# Topological charge of an axisymmetric texture

## Statement

Let $\mathbf m$ be a unit magnetisation vector on a disc of radius $R$, with polar coordinates $(r,\varphi)$. The angle $\varphi$ runs from $+x$ towards $+y$, and $x,y,z$ are right-handed. The texture is

$$\mathbf m=(\sin\theta\cos\Phi,\ \sin\theta\sin\Phi,\ \cos\theta),\qquad \theta=\theta(r),\quad \Phi=v\varphi+\gamma,$$

with integer winding number $v$ and constant helicity $\gamma$. The profile $\theta(r)$ is continuous on $[0,R]$ and continuously differentiable for $r>0$. Then

$$Q=\frac1{4\pi}\int \mathbf m\cdot\left(\partial_x\mathbf m\times\partial_y\mathbf m\right)dx\,dy=\frac v2\left[\cos\theta(0)-\cos\theta(R)\right].$$

For an infinite plane, $\theta(R)$ is replaced by the limit $\theta(\infty)$. The charge depends on neither $\gamma$ nor the course of $\theta$ between its end values.

## Question of response

A model magnetic disc holds an antiskyrmion, $v=-1$, with $\gamma=0$. Its core points down and its edge points up. The assumed profile is

$$\theta(r)=\pi-(\pi-\theta_R)\left(\frac rR\right)^p,\qquad \theta_R=0,\quad p=1.$$

The statement gives $Q=-\tfrac12(-1-1)=+1$. How does $Q$ respond to each of these changes, made one at a time from this reference state?

- **A.** The helicity is raised from $0$ to $\pi/2$.
- **B.** The exponent $p$ is raised from 1 to 2, which enlarges the core.
- **C.** The edge angle $\theta_R$ is raised from 0 to 30°.
- **D.** The winding number is changed from $-1$ to $+1$.
- **E.** The magnetisation is reversed everywhere, $\mathbf m\to-\mathbf m$.

## Prediction by reasoning

For a unit vector, the integrand times $dx\,dy$ is the signed area that $\mathbf m$ sweeps on the unit sphere. Thus $Q$ is the total swept area divided by $4\pi$.

**A.** The new helicity turns every $\mathbf m$ about $z$ by the same angle. A common rotation leaves the triple product unchanged, so $Q$ stays the same.

**B.** The circle $m_z=0$ lies where $(r/R)^p=\tfrac12$. The area inside it therefore grows from one quarter to one half of the disc. The same directions are still swept, merely at other radii, so $Q$ stays the same.

**C.** Directions with polar angle below $\theta_R$ are no longer reached. A cap around the north pole is missing from the swept area, so the positive charge falls. The cap has area $2\pi(1-\cos\theta_R)$, and division by $4\pi$ gives the size of the loss:

$$\Delta Q=-\frac{1-\cos\theta_R}{2}=-\sin^2\frac{\theta_R}{2}.$$

**D.** The azimuth of $\mathbf m$ now turns in the opposite sense around the disc. The swept area keeps its size and changes sign, so $Q$ falls by 2.

**E.** The triple product contains three factors of $\mathbf m$ and is odd under reversal. Again $Q$ changes sign and falls by 2.

## Prediction by calculation

Insertion of the changed values into the statement gives:

| Change | $v$ | $\cos\theta(0)$ | $\cos\theta(R)$ | $Q$ | $\Delta Q$ |
|---|---|---|---|---|---|
| Reference | −1 | −1 | 1 | 1 | 0 |
| A: helicity | −1 | −1 | 1 | 1 | 0 |
| B: larger core | −1 | −1 | 1 | 1 | 0 |
| C: tilted edge | −1 | −1 | 0.866 | 0.933 | −0.0670 |
| D: winding | 1 | −1 | 1 | −1 | −2 |
| E: reversal | −1 | 1 | −1 | −1 | −2 |

Signs and sizes agree with the reasoning. If D and E are made together, the two sign changes cancel and $Q=+1$ returns. The sign of $v$ alone therefore does not fix the sign of $Q$; the polarity of the core and edge is needed as well.

The plot below shows the charge inside radius $r$, found by applying the statement to that smaller disc, for the reference state and for each change made alone, with $\theta_R$ = 30° in C. The larger core of B gathers its charge farther out but reaches the reference value at the edge, whereas the curve for C ends lower. D and E share one curve, the mirror image of the reference.

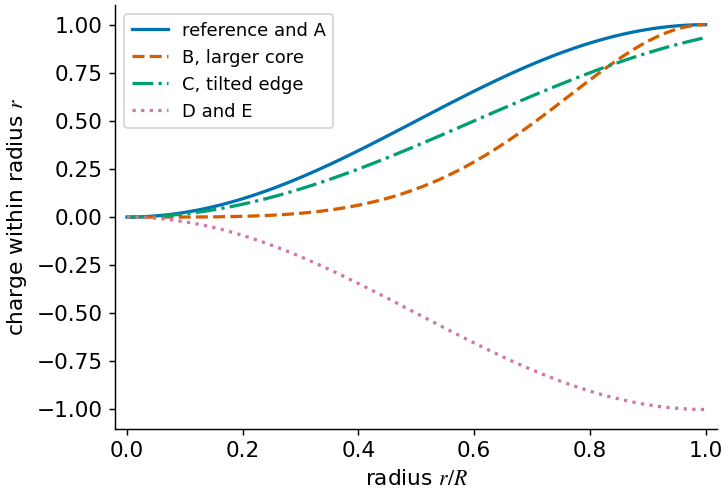

## Proof

Define the unit vectors

$$\mathbf e_\theta=(\cos\theta\cos\Phi,\ \cos\theta\sin\Phi,\ -\sin\theta),\qquad \mathbf e_\Phi=(-\sin\Phi,\ \cos\Phi,\ 0).$$

They satisfy $\mathbf m\cdot(\mathbf e_\theta\times\mathbf e_\Phi)=1$. Since $\theta$ depends on $r$ alone and $\partial_\varphi\Phi=v$,

$$\partial_r\mathbf m=\theta'(r)\,\mathbf e_\theta,\qquad \partial_\varphi\mathbf m=v\sin\theta\,\mathbf e_\Phi .$$

The Jacobian determinant $\partial(r,\varphi)/\partial(x,y)$ equals $1/r$. The chain rule then gives

$$\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)=\frac1r\,\mathbf m\cdot(\partial_r\mathbf m\times\partial_\varphi\mathbf m)=\frac{v\sin\theta\,\theta'(r)}{r}.$$

The helicity has dropped out. With $dx\,dy=r\,dr\,d\varphi$ the factor $r$ cancels. Integrating from a small radius $\varepsilon$ outwards and letting $\varepsilon\to0$ yields

$$Q=\frac{1}{4\pi}\,2\pi v\lim_{\varepsilon\to0}\int_\varepsilon^R\sin\theta\,\theta'(r)\,dr=\frac v2\lim_{\varepsilon\to0}\left[\cos\theta(\varepsilon)-\cos\theta(R)\right].$$

Continuity of $\theta$ at the centre turns $\cos\theta(\varepsilon)$ into $\cos\theta(0)$, which proves the statement. For the infinite plane, the limit $R\to\infty$ is taken in the same expression. $\blacksquare$